# Error of the Stoney formula for thick nitride films

A film of thickness $h_f$ is bonded to a substrate of thickness $h_s$. The Stoney formula turns the curvature of the pair into a film stress by keeping the lowest order in $h_f/h_s$. The problems below solve the bilayer at any thickness ratio and compare the two results.

**Premises.** Both layers are linear elastic, uniform and perfectly bonded, with their $c$ axes along the normal $z$. The mismatch is uniform and equal in all in-plane directions. The plate is free of outside loads, bends into a shallow spherical cap, and is treated away from its edges. Normals to the plate stay straight and normal.

**Conventions.**

- The interface is $z=0$. The film fills $0<z<h_f$ and the substrate $-h_s<z<0$.
- The mismatch strain $\varepsilon_m$ is the elastic in-plane strain the film has when the substrate is flat and unstrained. Tension is positive.
- The curvature $\kappa$ is positive when the centre of curvature lies on the film side.
- $M_f$ and $M_s$ are the biaxial moduli, $h=h_f/h_s$ and $m=M_f/M_s$.

## Problem 1: One modulus per layer

A layer has equal in-plane strains $\varepsilon_{xx}=\varepsilon_{yy}=e$, no in-plane shear, and no stress on planes normal to $z$. Find the ratio $M=\sigma_{xx}/e$ for wurtzite GaN and for corundum-type sapphire.

**Pause and predict.** Sapphire has an elastic constant $C_{14}$ that couples in-plane strain to shear. Will it enter $M$?

### Solution

The shear stress that contains the coupling is

$$\sigma_{yz}=C_{14}(\varepsilon_{xx}-\varepsilon_{yy})+2C_{44}\varepsilon_{yz}.$$

The bracket vanishes for equal in-plane strains, so $\sigma_{yz}=0$ gives $\varepsilon_{yz}=0$. In the same way $\sigma_{xz}=2C_{44}\varepsilon_{xz}+2C_{14}\varepsilon_{xy}=0$ gives $\varepsilon_{xz}=0$, because $\varepsilon_{xy}=0$. Thus $C_{14}$ drops out. In wurtzite it is zero by symmetry.

The remaining condition is

$$\sigma_{zz}=2C_{13}e+C_{33}\varepsilon_{zz}=0,\qquad \varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,e.$$

Inserting this into $\sigma_{xx}=(C_{11}+C_{12})e+C_{13}\varepsilon_{zz}$ gives

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$

The same expression holds for both crystals, and $\sigma_{yy}=\sigma_{xx}$. Each layer therefore enters the bending problem through one modulus.

## Problem 2: Two balances

Write the stress in each layer of the bent plate, and find the two equations that fix its stretch and its curvature.

**Pause and predict.** A film in tension pulls its side of the plate together. Should the in-plane strain rise or fall with $z$?

### Solution

It should fall. With $\kappa>0$ the film side is the inner side of the bend, so the strain measured from the flat, unstrained substrate is

$$e(z)=e_0-\kappa z,$$

where $e_0$ is its value at the interface. The film carries the mismatch in addition:

$$\sigma_s=M_s(e_0-\kappa z),\qquad \sigma_f=M_f(e_0+\varepsilon_m-\kappa z).$$

With no outside load, the net force per width and the net moment per width vanish:

$$\int_{-h_s}^{0}\sigma_s\,dz+\int_0^{h_f}\sigma_f\,dz=0,\qquad
\int_{-h_s}^{0}\sigma_s z\,dz+\int_0^{h_f}\sigma_f z\,dz=0.$$

Define the dimensionless curvature $k=\kappa h_s$. Dividing the force balance by $M_sh_s$ gives

$$(1+mh)\,e_0+\frac{1-mh^2}{2}\,k=-mh\,\varepsilon_m.$$

Dividing the moment balance by $-M_sh_s^2$ gives

$$\frac{1-mh^2}{2}\,e_0+\frac{1+mh^3}{3}\,k=\frac{mh^2}{2}\,\varepsilon_m.$$

These are two linear equations for the two unknowns $e_0$ and $k$.

## Problem 3: The bilayer curvature

Solve the two equations for $\kappa$ and $e_0$.

**Pause and predict.** If the layers have equal moduli, the plate bends as one piece of thickness $h_s+h_f$. Which power of $1+h$ do you expect in the determinant, which contains the bending stiffness?

### Solution

The determinant of the system is

$$\frac{(1+mh)(1+mh^3)}{3}-\frac{(1-mh^2)^2}{4}=\frac{D}{12},$$

with

$$D=1+4mh+6mh^2+4mh^3+m^2h^4.$$

For $m=1$ this is $D=(1+h)^4$. It is the product of the stretching stiffness, proportional to $1+h$, and the bending stiffness, proportional to $(1+h)^3$.

Cramer's rule gives the numerator for $k$:

$$(1+mh)\frac{mh^2}{2}\varepsilon_m+\frac{1-mh^2}{2}\,mh\,\varepsilon_m
=\frac{mh(1+h)}{2}\,\varepsilon_m.$$

The terms in $m^2h^3$ have cancelled. Dividing by $D/12$ and restoring $\kappa=k/h_s$,

$$\boxed{\;\kappa=\frac{6mh\,\varepsilon_m}{h_s}\,\frac{1+h}{D}\;}$$

The same rule gives the interface strain

$$e_0=-mh\,\varepsilon_m\,\frac{4+3h+mh^3}{D}.$$

For a tensile film, $\kappa$ is positive and $e_0$ negative: the plate becomes concave on the film side, and the substrate is compressed at the interface.

## Problem 4: The Stoney limit and its error

Take the limit of a thin film, form the ratio of the two curvatures, and expand it in $h$ at fixed $m$.

**Pause and predict.** A thicker film puts its force farther from the substrate's middle, which raises the bending moment. It also stiffens the plate. Which effect wins at first order?

### Solution

As $h\to0$, the factor $(1+h)/D$ tends to 1. What remains is the Stoney curvature

$$\kappa_{\rm St}=\frac{6mh\,\varepsilon_m}{h_s}=\frac{6M_fh_f\,\varepsilon_m}{M_sh_s^2}.$$

The ratio of the bilayer curvature to the Stoney curvature, for the same mismatch, is

$$\boxed{\;r=\frac{\kappa}{\kappa_{\rm St}}=\frac{1+h}{1+4mh+6mh^2+4mh^3+m^2h^4}\;}$$

To second order,

$$\frac1D=1-4mh+(16m^2-6m)h^2+O(h^3),$$

and multiplication by $1+h$ gives

$$r-1=(1-4m)h+(16m^2-10m)h^2+O(h^3).$$

The $+h$ comes from the numerator and the $-4mh$ from the denominator. The denominator wins at first order when $m>1/4$. For $m=1/4$ the first-order term vanishes and the deviation starts as $-\tfrac32h^2$. For $m=1$ the ratio is $r=(1+h)^{-3}$, whose first-order term is $-3h$.

The sign at finite thickness follows from

$$D-(1+h)=h\left[(4m-1)+6mh+4mh^2+m^2h^3\right].$$

For $m\ge1/4$ and $h>0$ the right side is positive, so $r<1$: the Stoney formula predicts too much curvature at every film thickness.

**Which error is $r-1$?** Suppose $\kappa$ is measured and the mismatch strain is wanted. The Stoney formula returns

$$\varepsilon_{\rm St}=\frac{\kappa h_s}{6mh}=r\,\varepsilon_m.$$

So $r-1$ is the relative error of the inferred mismatch strain. The error of the predicted curvature, taken relative to the bilayer curvature, is instead $1/r-1$, which begins as $(4m-1)h$.

## Problem 5: Which film stress does the formula return?

From a measured curvature the Stoney formula gives the stress

$$\sigma_{\rm St}=\frac{M_sh_s^2\,\kappa}{6h_f}=M_f\,\varepsilon_{\rm St}.$$

Compare it with the mismatch stress $\sigma_m=M_f\varepsilon_m$ and with the mean stress $\bar\sigma_f$ left in the film after bending.

**Pause and predict.** Both comparisons tend to 1 for a thin film. Must their first-order errors have the same sign?

### Solution

The first comparison is already known: $\sigma_{\rm St}/\sigma_m=r$.

For the second, average the film stress over the thickness:

$$\bar\sigma_f=M_f\left(e_0+\varepsilon_m-\frac{\kappa h_f}{2}\right).$$

Inserting the solutions for $e_0$ and $\kappa$ gives

$$\frac{\bar\sigma_f}{M_f\varepsilon_m}
=\frac{D-mh(4+3h+mh^3)-3mh^2(1+h)}{D}
=\frac{1+mh^3}{D}.$$

Therefore

$$\frac{\sigma_{\rm St}}{\bar\sigma_f}=\frac{1+h}{1+mh^3}=1+h+O(h^3).$$

The signs can differ. For $m>1/4$, the formula underestimates the magnitude of the mismatch stress at first order and overestimates that of the mean remaining stress. The overestimate persists as long as $mh^2<1$, because then $mh^3<h$. A stated Stoney error therefore needs a stated reference stress.

## Problem 6: Thick GaN on sapphire

A vapour-grown GaN film of thickness 100 µm lies on sapphire of thickness 430 µm. A chip 10 mm across shows a curvature of magnitude 2 m⁻¹, with the centre of curvature on the sapphire side. Find the mismatch strain, the two film stresses and the errors of the Stoney formula.

The compiled elastic constants are:

| Crystal | Constant | Value (GPa) | Source |
|---|---|---:|---|
| GaN | $C_{11}$ | 390 | Oses 2018 |
| GaN | $C_{33}$ | 398 | Oses 2018 |
| Sapphire | $C_{11}$ | 497.4 | Liu 2023 |
| Sapphire | $C_{12}$ | 162.8 | Oses 2018 |
| Sapphire | $C_{13}$ | 116 | Oses 2018 |
| Sapphire | $C_{33}$ | 500.9 | Oses 2018 |

For the film, $C_{12}=$ 140 GPa and $C_{13}=$ 100 GPa are assumed parameters. The results below are therefore those of a model GaN film.

**Pause and predict.** The thickness ratio is 0.233. Before computing, decide whether the first-order term will give too large or too small an error.

### Solution

**Moduli.** Problem 1 gives $M_f=$ 480 GPa and $M_s=$ 606 GPa, so $m=$ 0.791. This exceeds $1/4$, and the Stoney formula must underestimate the magnitude of the mismatch strain.

**Error of the mismatch strain.** The full ratio is $r=$ 0.606, an error of −39.4 %. The first-order term $h(1-4m)$ gives −50.3 %. It has the right sign but too large a magnitude. The second-order term contributes 11.4 %, which reduces the magnitude.

**Strain.** The centre of curvature lies on the substrate side, so $\kappa$ is negative. The Stoney formula returns

$$\varepsilon_{\rm St}=\frac{\kappa h_s}{6mh},$$

which is −0.0779 %. Division by $r$ gives the bilayer result $\varepsilon_m=$ −0.129 %. The negative sign means that the film is compressed when the substrate is held flat.

**Stresses.** The three stresses of Problem 5 are:

| Quantity | Value (MPa) |
|---|---:|
| Stoney stress $\sigma_{\rm St}$ | −374 |
| Mismatch stress $\sigma_m$ | −617 |
| Mean film stress $\bar\sigma_f$ | −306 |

In magnitude, the Stoney stress lies between the other two. Relative to the mean film stress its error is 22.0 %.

**Shallow bending.** A spherical cap of small slope and width $w$ has the height $|\kappa|w^2/8$. Here this is 25 µm, less than a tenth of the total thickness of 530 µm.

**Pause and predict.** Keep the substrate and the moduli, and make the film thinner. By what factor should the error fall when the thickness falls tenfold?

At first order the factor is ten. The full ratios give:

| Film thickness (µm) | Error for $\varepsilon_m$, full (%) | Error for $\varepsilon_m$, first order (%) | Error for $\bar\sigma_f$ (%) |
|---:|---:|---:|---:|
| 1 | −0.502 | −0.503 | 0.233 |
| 10 | −4.92 | −5.03 | 2.32 |
| 100 | −39.4 | −50.3 | 22.0 |

**A thickness limit.** Let the permitted error of the mismatch strain have the magnitude 5 %. The first-order estimate of the largest film thickness is

$$h_f=\frac{\text{permitted error}}{4m-1}\,h_s,$$

or 9.93 µm. Solving the full ratio for the same error gives 10.2 µm. The 100 µm film is thicker than this limit, and the Stoney formula misses the permitted error. The bilayer result for the mismatch strain is

$$\varepsilon_m=\frac{\kappa h_s}{6mh}\,\frac{1+4mh+6mh^2+4mh^3+m^2h^4}{1+h}.$$

The film thickness $h_f$ is varied from 1 to 100 µm in the plot of the Stoney errors, with the substrate thickness held at 430 µm and the moduli at the values above. The full error of the mismatch strain crosses the permitted limit at 10.2 µm and then bends away from the first-order line, which increasingly overstates its magnitude. The error relative to the mean film stress $\bar\sigma_f$ has the opposite sign and grows more slowly in magnitude.

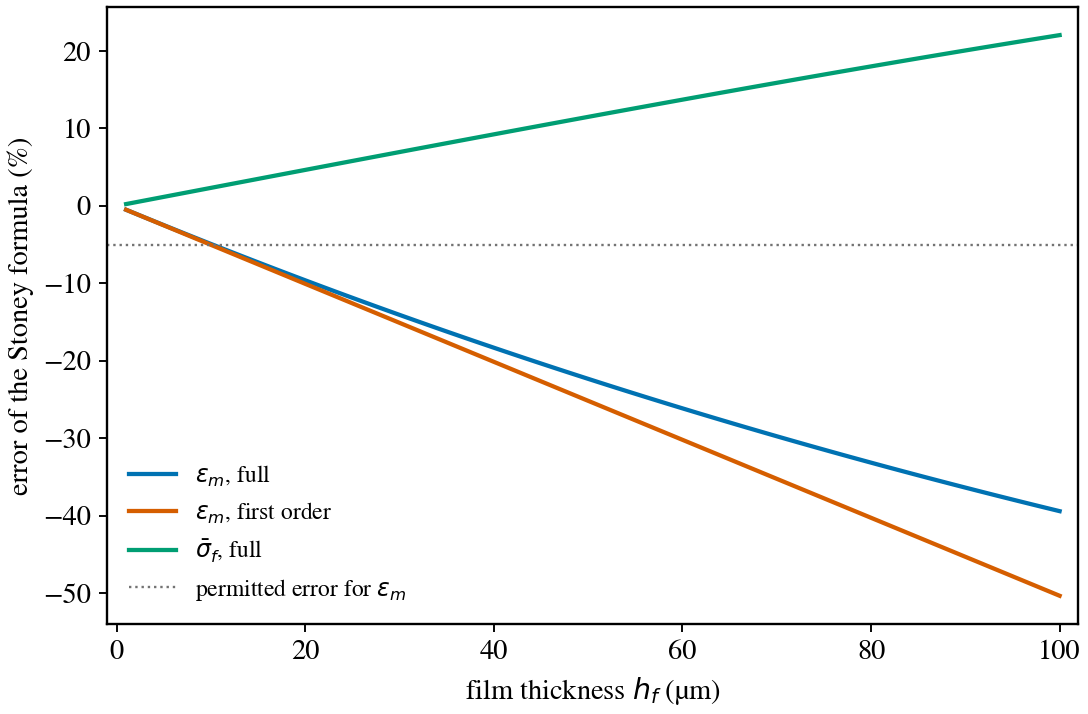

